\section*{Magnetic enhancement of bulk ohmic heating}

\subsection*{Statement}

An rf electron conduction current flows along $x$ through a plasma bulk, perpendicular to a uniform static field $B\hat{\mathbf z}$. The Hall current along $y$ flows freely, so that $E_y=0$. At fixed conduction-current amplitude $J_x$, the time-averaged ohmic power densities with and without the magnetic field have the ratio
\begin{equation}
\frac{p_B}{p_0}=1+\frac{\omega_c^2}{\nu^2+\omega^2},\qquad \omega_c=\frac{eB}{m}.
\label{eq:ratio}
\end{equation}
Here $e>0$ is the elementary charge, $m$ the electron mass, $\omega$ the angular drive frequency and $\nu$ the electron momentum-transfer collision frequency.

The premises are immobile ions, a density $n$ constant in time, and a constant $\nu$ that is the same with and without $B$. The electron equation is linear in the rf amplitudes and contains neither a pressure force nor the magnetic field of the rf current. Oscillating quantities are real parts of complex peak amplitudes times $e^{i\omega t}$.

\subsection*{Smallest model: one cell, two velocity amplitudes}

Take one cell of uniform density, described by $v_x$ and $v_y$. Both are needed: the $x$ component of the magnetic force is $-eBv_y$, which vanishes if $v_y$ is left out. The momentum equation
\begin{equation}
m\frac{d\mathbf v}{dt}=-e(\mathbf E+\mathbf v\times\mathbf B)-m\nu\mathbf v
\end{equation}
becomes, with $E_y=0$,
\begin{equation}
\left(\begin{array}{cc}\nu+i\omega&\omega_c\\-\omega_c&\nu+i\omega\end{array}\right)
\left(\begin{array}{c}v_x\\v_y\end{array}\right)
=-\frac{e}{m}\left(\begin{array}{c}E_x\\0\end{array}\right).
\label{eq:matrix}
\end{equation}

\subsection*{Proof}

The second row of Eq.~(\ref{eq:matrix}) gives the Hall motion,
\begin{equation}
v_y=\frac{\omega_c}{\nu+i\omega}\,v_x .
\label{eq:hall}
\end{equation}
Inserting this into the first row and using $J_x=-env_x$ gives the field that drives the prescribed current:
\begin{equation}
E_x=\frac{m}{ne^2}\left[\nu+i\omega+\frac{\omega_c^2}{\nu+i\omega}\right]J_x .
\label{eq:field}
\end{equation}
Since $E_y=0$, the mean electrical power density is $p_B=\frac12\mathrm{Re}(E_xJ_x^*)$. The real part of the last term in the bracket is $\nu\omega_c^2/(\nu^2+\omega^2)$, hence
\begin{equation}
p_B=\frac{m\nu|J_x|^2}{2ne^2}\left(1+\frac{\omega_c^2}{\nu^2+\omega^2}\right).
\label{eq:power}
\end{equation}
Setting $\omega_c=0$ gives $p_0$, and division proves Eq.~(\ref{eq:ratio}).

The magnetic force does no work. With Eq.~(\ref{eq:hall}), the same power reads
\begin{equation}
p_B=\frac12nm\nu\left(|v_x|^2+|v_y|^2\right),
\end{equation}
so the added heating is the collisional friction of the Hall motion.

The free Hall current is essential. If it is blocked, $v_y=0$, a transverse field $E_y=Bv_x$ balances the magnetic force. The $x$ equation then has its form without $B$, and the power ratio is 1.

\subsection*{Numbers for an etcher model}

The model etcher is fed with argon at 10 mTorr, with $B=$ 5 mT and a drive frequency of 13.56 MHz. Assumed parameters are a gas temperature of 300 K, a momentum-transfer rate coefficient $K=$ 10⁻¹³ $\mathrm{m^3\,s^{-1}}$, an electron density $n_0=$ 10¹⁶ $\mathrm{m^{-3}}$ and a current amplitude of 20 $\mathrm{A\,m^{-2}}$. With the ideal-gas density $n_g=P/(k_BT_g)$, where $P$ is the gas pressure, and $\nu=Kn_g$, the three rates are

\begin{center}
\begin{tabular}{ll}
\hline
Rate & Value in $\mathrm{s^{-1}}$\\
\hline
$\nu$ & 3.22 × 10⁷\\
$\omega$ & 8.52 × 10⁷\\
$\omega_c$ & 8.79 × 10⁸\\
\hline
\end{tabular}
\end{center}

Equations (\ref{eq:hall})--(\ref{eq:power}) then give

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Without $B$ & With $B$\\
\hline
$|v_x|$ in km/s & 12.5 & 12.5\\
$|v_y|$ in km/s & 0 & 121\\
$|E_x|$ in V/m & 6.46 & 598\\
Power density in $\mathrm{W\,m^{-3}}$ & 22.8 & 2150\\
\hline
\end{tabular}
\end{center}

Numerical inversion of the matrix in Eq.~(\ref{eq:matrix}) gives a power ratio of 94.23; Eq.~(\ref{eq:ratio}) gives 94.23. In this model, Hall friction supplies 98.9 percent of the heating with $B$.

The power densities with and without the magnetic field are compared in the figure as functions of gas pressure, with $B=$ 5 mT, a drive frequency of 13.56 MHz, $J_x=$ 20 $\mathrm{A\,m^{-2}}$ and the assumed $n_0$, $T_g$ and $K$ held fixed. Without the field the power density rises in proportion to pressure, whereas with it the power density first peaks close to $\nu=\omega$, then falls and finally rises again. The vertical gap between the curves, which is the ratio in Eq.~(\ref{eq:ratio}) on the logarithmic scale, is widest at low pressure and nearly closes at the highest pressures shown.

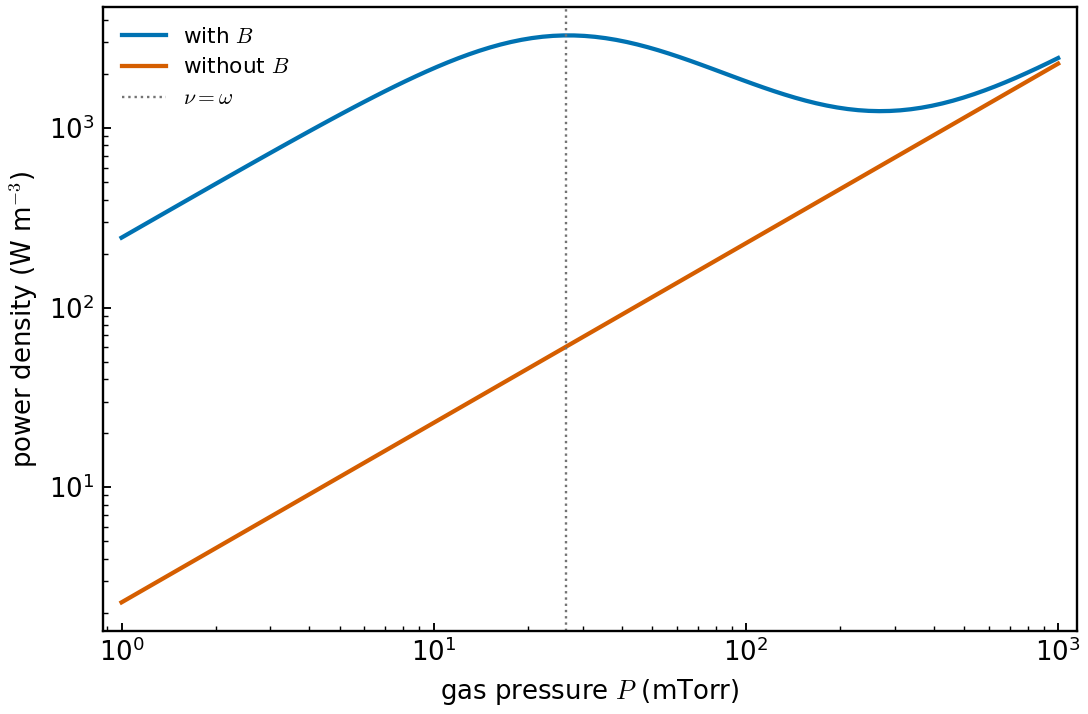

\subsection*{Comparison with a nonuniform bulk}

Now let the density vary along $x$, with $\nu$ and $B$ uniform. Equation~(\ref{eq:power}) holds in each layer with its local $n(x)$ and $J_x(x)$. If $J_x(x)$ is the same with and without $B$, the power per electrode area over a bulk of width $d$ is
\begin{equation}
S_B=\left(1+\frac{\omega_c^2}{\nu^2+\omega^2}\right)
\int_{-d/2}^{d/2}\frac{m\nu|J_x(x)|^2}{2n(x)e^2}\,dx .
\end{equation}
The integral is $S_0$, the value without $B$. Thus $S_B/S_0$ equals the one-cell ratio for every positive density profile with a finite, nonzero integral.

As an example, assume $d=$ 3 cm, uniform $J_x$ and $n(x)=n_0(1-2x^2/d^2)$. Then
\begin{equation}
S_0=p_0d\int_{-1/2}^{1/2}\frac{du}{1-2u^2}
=p_0d\,\sqrt2\,\mathrm{artanh}\frac1{\sqrt2},
\end{equation}
where $p_0$ is the power density of the uniform cell with density $n_0$. The areal powers are 0.854 $\mathrm{W\,m^{-2}}$ without $B$ and 80.5 $\mathrm{W\,m^{-2}}$ with it. The profile multiplies both cell values $p_0d$ and $p_Bd$ by 1.25, and this factor cancels in the ratio.